# Diamagnetism of an anisotropic Dirac cone: a wrong attempt and its repair

The orbital susceptibility of a three-dimensional Dirac cone is proportional to a velocity times a logarithm. For a cone with three different velocities, the attempt in Section 2 uses their geometric mean. **That attempt is wrong.** For a field along $z$ the velocity that enters is $v_xv_y/v_z$.

## 1. Model and conventions

Take non-interacting electrons of charge $-e$ at one Dirac (Wolff) point, in a uniform field $\mathbf B=\nabla\times\mathbf A$:

$$H=\Delta\,\beta+\sum_{i=x,y,z}v_i\,\alpha_i\pi_i,\qquad \boldsymbol\pi=-i\hbar\nabla+e\mathbf A. \tag{1}$$

- The matrices are $\alpha_i=\tau_x\sigma_i$ and $\beta=\tau_z$, with two independent sets of Pauli matrices $\tau$ and $\sigma$. They anticommute with one another, and $\alpha_x\alpha_y=i\sigma_z$.
- The gap is $2\Delta\ge0$ and all $v_i>0$. The chemical potential $\mu$ is measured from midgap.
- The field enters through $\mathbf A$, with no separate Zeeman term. The kinetic momenta obey $[\pi_x,\pi_y]=-ie\hbar B_z$ and its cyclic permutations.
- With $\Omega$ the grand potential per volume at fixed $\mu$, the SI susceptibility is $\chi_{ij}=-\mu_0\,\partial^2\Omega/\partial B_i\partial B_j$ at $B=0$. Negative values mean diamagnetism.

Since $\tau_y$ anticommutes with $H$, levels come in pairs $\pm E$. As a function of $s=E^2$, one pair contributes to the grand potential

$$g(s)=-k_BT\sum_\pm\ln\left[1+\exp\frac{\mu\mp E}{k_BT}\right],\qquad g'(s)=-\frac{f(-E)-f(E)}{2E},$$

where $f$ is the Fermi function and $E>0$.

**Cutoff.** The lower band of (1) has no bottom. Multiply $g'$ by a smooth window that falls from 1 to 0 near the energy $\Lambda$, and set $g=0$ above the window. By assumption $\Lambda$ is the same for every direction of motion and of the field. With $E_0=\max(\Delta,|\mu|)$, require $0<E_0<\Lambda$.

**Order of limits.** First take $B\to0$, then $T\to0$ and a sharp window. After the last two limits

$$g'(s)=-\frac1{2E}\quad\text{for }|\mu|<E<\Lambda,\qquad g'(s)=0\quad\text{otherwise}. \tag{2}$$

## 2. The wrong attempt

One of the steps W1 to W4 is false, and so the answer W5 is wrong. The field is $\mathbf B=B\hat{\mathbf z}$ with $B>0$.

**W1. Make the cone isotropic.** Define

$$\bar v=(v_xv_yv_z)^{1/3},\qquad \lambda_i=\frac{v_i}{\bar v},\qquad \tilde x_i=\frac{x_i}{\lambda_i},\qquad \tilde\pi_i=\lambda_i\pi_i.$$

Then $H=\Delta\beta+\bar v\,\boldsymbol\alpha\cdot\tilde{\boldsymbol\pi}$. Because $\lambda_x\lambda_y\lambda_z=1$, volumes are unchanged, and so is $\Omega$.

**W2. Carry the field over.** The field $\tilde B$ of the isotropic problem is defined by $[\tilde\pi_x,\tilde\pi_y]=-ie\hbar\tilde B$. "The map preserves volume, so a uniform field keeps its value": $\tilde B=B$.

**W3. Find the Landau levels.** Let $p=\hbar\bar v\tilde k_z$, an energy. Squaring the Hamiltonian gives

$$H^2=\Delta^2+p^2+\bar v^2(\tilde\pi_x^2+\tilde\pi_y^2)+e\hbar\bar v^2\tilde B\,\sigma_z.$$

The third term is an oscillator with eigenvalues $e\hbar\bar v^2\tilde B(2m+1)$, $m=0,1,\dots$ Setting $n=m+(1+\sigma_z)/2$,

$$E_n^2=s_0+nb,\qquad s_0=\Delta^2+p^2,\qquad b=2e\hbar\bar v^2\tilde B. \tag{3}$$

Each oscillator level holds $e\tilde B/2\pi\hbar$ orbital states per unit area. The index $n=0$ needs $\sigma_z=-1$ and carries one pair $\pm E$ per orbital state. Each $n\ge1$ arises from both signs of $\sigma_z$ and carries two pairs.

**W4. Sum over levels.** Counting states,

$$\Omega=\frac{e\tilde B}{2\pi\hbar}\int\frac{dp}{2\pi\hbar\bar v}\Big[g(s_0)+2\sum_{n\ge1}g(s_0+nb)\Big].$$

Eliminate $\tilde B$ in favour of $b$:

$$\Omega=\frac1{4\pi^2\hbar^3\bar v^3}\int dp\;b\Big[\tfrac12g(s_0)+\sum_{n\ge1}g(s_0+nb)\Big]. \tag{4}$$

At $T>0$ and with a smooth window, $g$ is smooth and vanishes at large $s$. The Euler–Maclaurin formula therefore applies:

$$b\Big[\tfrac12g(s_0)+\sum_{n\ge1}g(s_0+nb)\Big]=\int_{s_0}^\infty g\,ds-\frac{b^2}{12}\,g'(s_0)+O(b^4).$$

The first term does not contain the field. In the second, use (2); the two signs of $p$ cancel its factor $1/2$:

$$L\equiv-\int_{-\infty}^{\infty}g'(s_0)\,dp=\int_{E_0}^{\Lambda}\frac{dE}{\sqrt{E^2-\Delta^2}}=\ln\frac{\Lambda+\sqrt{\Lambda^2-\Delta^2}}{E_0+\sqrt{E_0^2-\Delta^2}}. \tag{5}$$

The part of $\Omega$ quadratic in the field is

$$\delta\Omega=\frac{b^2L}{48\pi^2\hbar^3\bar v^3}=\frac{e^2\bar v\,L}{12\pi^2\hbar}\,\tilde B^2. \tag{6}$$

**W5. Differentiate.** With $\tilde B=B$ and the abbreviation $C=\mu_0e^2/6\pi^2\hbar$,

$$\chi^{\rm wrong}=-C\,(v_xv_yv_z)^{1/3}L\qquad\textbf{(wrong)}. \tag{7}$$

The same steps give the same value for every field direction.

## 3. The symptom

Equation (7) has the right dimensions and is right for $v_x=v_y=v_z$, where the map of W1 is the identity. Neither check can expose it. The warning sign is that an anisotropic cone has been given an isotropic response. Two tests turn this warning into a contradiction.

**Dependence on the velocity along the field.** Return to (1), with $\mathbf A=(0,Bx,0)$.

- The wave number $k_z$ is conserved, and $v_z$ enters $H$ through the product $p=\hbar v_zk_z$. At fixed $p$ the levels do not depend on $v_z$.
- The number of $k_z$ values per unit length is $dp/2\pi\hbar v_z$.
- Occupations and cutoff are functions of energy, so they bring in no further $v_z$.

Hence $v_z\Omega$ is independent of $v_z$ at any $B$, and

$$\chi_{zz}\propto\frac1{v_z}\qquad\text{at fixed }v_x,\ v_y,\ \mu,\ \Delta,\ \Lambda. \tag{8}$$

Doubling $v_z$ must halve $\chi_{zz}$. Equation (7) multiplies it by 1.26 instead. Even the direction of the change is wrong.

**Frequency of the quantum oscillations.** For $|\mu|>\Delta$, the edge of Landau band $n$ crosses the chemical potential when $nb=\mu^2-\Delta^2$. The crossings lie at $1/B=n/F$, and (3) with $\tilde B=B$ gives

$$F^{\rm wrong}=\frac{\mu^2-\Delta^2}{2e\hbar\bar v^2}.$$

The extremal section of the Fermi surface normal to $z$ is an ellipse of area $S=\pi(\mu^2-\Delta^2)/\hbar^2v_xv_y$. Onsager's relation requires

$$F_z=\frac{\hbar S}{2\pi e}=\frac{\mu^2-\Delta^2}{2e\hbar v_xv_y}. \tag{9}$$

The two disagree unless $v_z=\bar v$. This test uses neither the cutoff nor the level sum, so the fault lies before W4.

## 4. The faulty line

The false step is **W2**. The definition of $\tilde\pi_i$ already fixes the commutator:

$$[\tilde\pi_x,\tilde\pi_y]=\lambda_x\lambda_y[\pi_x,\pi_y]=-ie\hbar\,\lambda_x\lambda_yB_z.$$

Using $\lambda_x\lambda_y=1/\lambda_z$, and likewise for the other components,

$$\tilde B_i=\frac{\bar v}{v_i}\,B_i. \tag{10}$$

A magnetic field is a flux per area. The map preserves volume but changes areas: $d\tilde x\,d\tilde y=dx\,dy/\lambda_x\lambda_y$. By (10) the flux is preserved, $\tilde B_z\,d\tilde x\,d\tilde y=B_z\,dx\,dy$, and with it the number of states in a Landau level. Setting $\tilde B=B$ changes both that number and the level spacing.

At zero field W1 is the whole transformation. The geometric mean is therefore the right velocity for the zero-field density of states, but it cannot be carried over to $\chi$ without (10).

## 5. Mended derivation

**By rescaling.** Steps W1, W3 and W4 stand, since they were written in terms of $\tilde B$. The rescaled problem is isotropic, so (6) holds for any field direction with $\tilde B^2=\sum_i\tilde B_i^2$. Insert (10):

$$\delta\Omega=\frac{e^2L}{12\pi^2\hbar}\sum_i\frac{v_xv_yv_z}{v_i^2}\,B_i^2.$$

There are no cross terms, so the tensor is diagonal in the axes of the cone:

$$\boxed{\chi_{zz}=-C\,\frac{v_xv_y}{v_z}\,L,\qquad \chi_{xx}=-C\,\frac{v_yv_z}{v_x}\,L,\qquad \chi_{yy}=-C\,\frac{v_zv_x}{v_y}\,L} \tag{11}$$

**Without rescaling.** For a field along $z$, square (1) directly, with $p=\hbar v_zk_z$:

$$H^2=\Delta^2+p^2+v_x^2\pi_x^2+v_y^2\pi_y^2+e\hbar v_xv_yB\,\sigma_z.$$

Since $[v_x\pi_x,v_y\pi_y]=-ie\hbar v_xv_yB$, the levels are those of (3) with $b=2e\hbar v_xv_yB$. The measure is $(eB/2\pi\hbar)\,dp/2\pi\hbar v_z$, which gives (4) again with this $b$. The first form of (6) then becomes

$$\delta\Omega=\frac{(2e\hbar v_xv_yB)^2L}{48\pi^2\hbar^3v_xv_yv_z}=\frac{e^2L}{12\pi^2\hbar}\,\frac{v_xv_y}{v_z}\,B^2,$$

in agreement with (11). The factor $v_xv_y$ comes from the level spacing, and $1/v_z$ from counting states along the field. Both symptoms are gone: (11) obeys (8), and the corrected $b$ reproduces (9).

**Dependence on the chemical potential.** For $\Lambda\gg\Delta$, replace the numerator in (5) by $2\Lambda$. The term dropped from $L$ is $-\Delta^2/4\Lambda^2$ to leading order. Then

$$\chi_{zz}=-\frac{\mu_0e^2}{6\pi^2\hbar}\,\frac{v_xv_y}{v_z}\times\begin{cases}\ln\dfrac{2\Lambda}{\Delta},&|\mu|\le\Delta,\\[2ex]\ln\dfrac{2\Lambda}{|\mu|+\sqrt{\mu^2-\Delta^2}},&|\mu|>\Delta.\end{cases} \tag{12}$$

For an isotropic cone, $v_xv_y/v_z$ reduces to $v$.

In the gap $L$ is constant. There is no Fermi surface, and the whole response comes from the filled lower band, whose levels shift with the field through the interband terms $v_i\alpha_i\pi_i$. Outside the gap

$$\frac{dL}{d|\mu|}=-\frac1{\sqrt{\mu^2-\Delta^2}}<0.$$

Adding electrons or holes thus weakens the response: **the diamagnetism is largest in the insulating state.**

**Weyl node.** At $\Delta=0$, $\tau_x$ commutes with $H$, which splits into two Weyl nodes $\pm\sum_iv_i\sigma_i\pi_i$. Each node has one pair of levels for every $n\ge1$. Each also has one $n=0$ branch, $E=\mp p$, which passes through every energy once. The two nodes therefore have the same density of states at any field and share $\Omega$ equally. For $\mu\ne0$, one node gives half the Dirac value:

$$\chi_{zz}^{\rm Weyl}=-\frac C2\,\frac{v_xv_y}{v_z}\,\ln\frac{\Lambda}{|\mu|}.$$

These results rest on the premises of Section 1: non-interacting electrons, Hamiltonian (1) up to a direction-independent energy cutoff, and the limit $B\to0$ taken before $T\to0$.

## 6. Size of the error

Divide (7) by (11):

$$\frac{\chi^{\rm wrong}}{\chi_{ii}}=\left(\frac{v_i}{\bar v}\right)^2. \tag{13}$$

The ratio does not depend on $\mu$, $\Delta$ or $\Lambda$. The product of the three ratios is 1, so $|\chi^{\rm wrong}|$ is the geometric mean of the three principal magnitudes. The average over field directions is their arithmetic mean. By the inequality of the two means, (7) underestimates the magnitude of this average for every anisotropic cone.

For a uniaxial cone put $v_x=v_y=v_\perp$ and $r=v_\perp/v_z$. Then

$$\frac{\chi^{\rm wrong}}{\chi_{zz}}=r^{-4/3},\qquad \frac{\chi^{\rm wrong}}{\chi_{xx}}=r^{2/3},\qquad \frac{\chi_{zz}}{\chi_{xx}}=r^2.$$

**Model Dirac semimetal.** All parameters are assumed, and the results belong to the model:

- 2 uncoupled, gapless Dirac points with common axes, whose susceptibilities add;
- velocities $v_\perp$ = 4.0 × 10⁵ m/s and $v_z$ = 1.0 × 10⁵ m/s;
- chemical potential $\mu$ = 50 meV and cutoff $\Lambda$ = 500 meV.

These give $r$ = 4.0, $\bar v$ = 2.52 × 10⁵ m/s and $L=\ln(\Lambda/\mu)$ = 2.30. The constant $C$ is 5.17 × 10⁻¹² s/m.

| Field direction | Velocity in (11), m/s | Correct $\chi$ | Wrong $\chi$ | Wrong / correct |
|---|---|---|---|---|
| along $z$ | 1.60 × 10⁶ | −3.81 × 10⁻⁵ | −5.99 × 10⁻⁶ | 0.157 |
| along $x$ or $y$ | 1.00 × 10⁵ | −2.38 × 10⁻⁶ | −5.99 × 10⁻⁶ | 2.52 |
| average over directions | 6.00 × 10⁵ | −1.43 × 10⁻⁵ | −5.99 × 10⁻⁶ | 0.420 |

Along $z$ the attempt makes the diamagnetism too weak by a factor of 6.35. In the $xy$ plane it makes it too strong by a factor of 2.52. No other choice of $\Lambda$ repairs both values: (7) gives $\chi_{zz}/\chi_{xx}=1$ for any cutoff, whereas the model has 16.

How does the error change as the cone is made more or less anisotropic? The plot shows $-\chi$ against $v_z$ on logarithmic axes for the model's 2 gapless points, at fixed $v_\perp$ = 4.0 × 10⁵ m/s, $\mu$ = 50 meV and $\Lambda$ = 500 meV. The correct $|\chi_{zz}|$ falls as $1/v_z$ and $|\chi_{xx}|$ rises as $v_z$, while the wrong result grows as $v_z^{1/3}$, lies between them and meets them only at the isotropic point $v_z=v_\perp$.

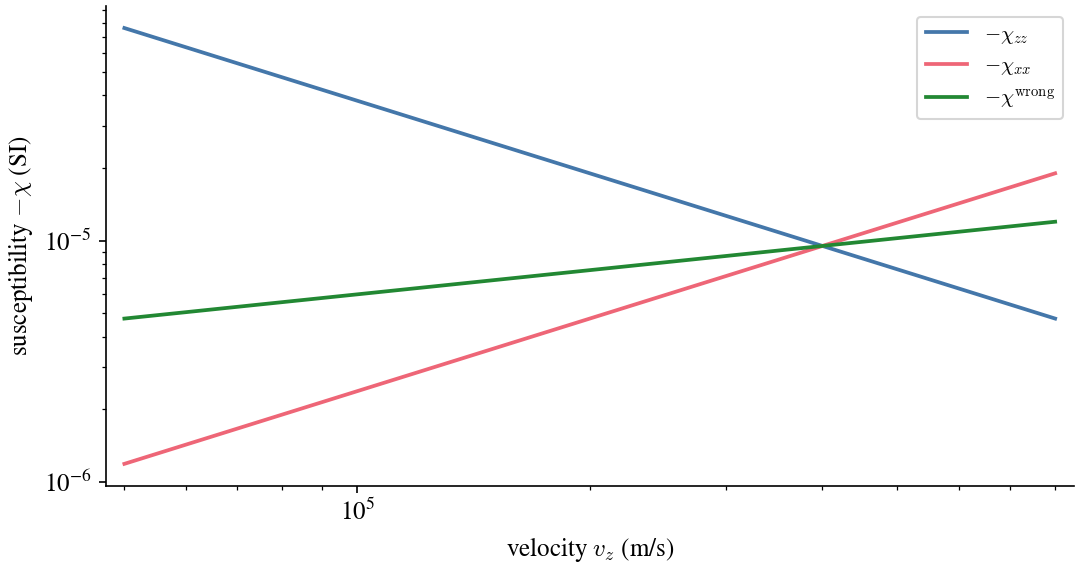

The oscillation frequencies carry the same fault. Equation (9) gives 11.9 T for a field along $z$, and its cyclic permutation gives 47.5 T along $x$. The attempt gives 29.9 T for both. In each direction $\chi^{\rm wrong}/\chi=(F/F^{\rm wrong})^2$, because the missed factor $\bar v/v_i$ enters the level spacing $b$ once and $\delta\Omega$ twice.

**Insulating version of the model.** Give both points an assumed $\Delta$ = 20 meV and put $\mu$ in the gap. Equation (5) gives the larger logarithm $L$ = 3.91. The correct $\chi_{zz}$ is now −6.47 × 10⁻⁵, against the wrong value −1.02 × 10⁻⁵. As (13) requires, the factor between them is again 6.35.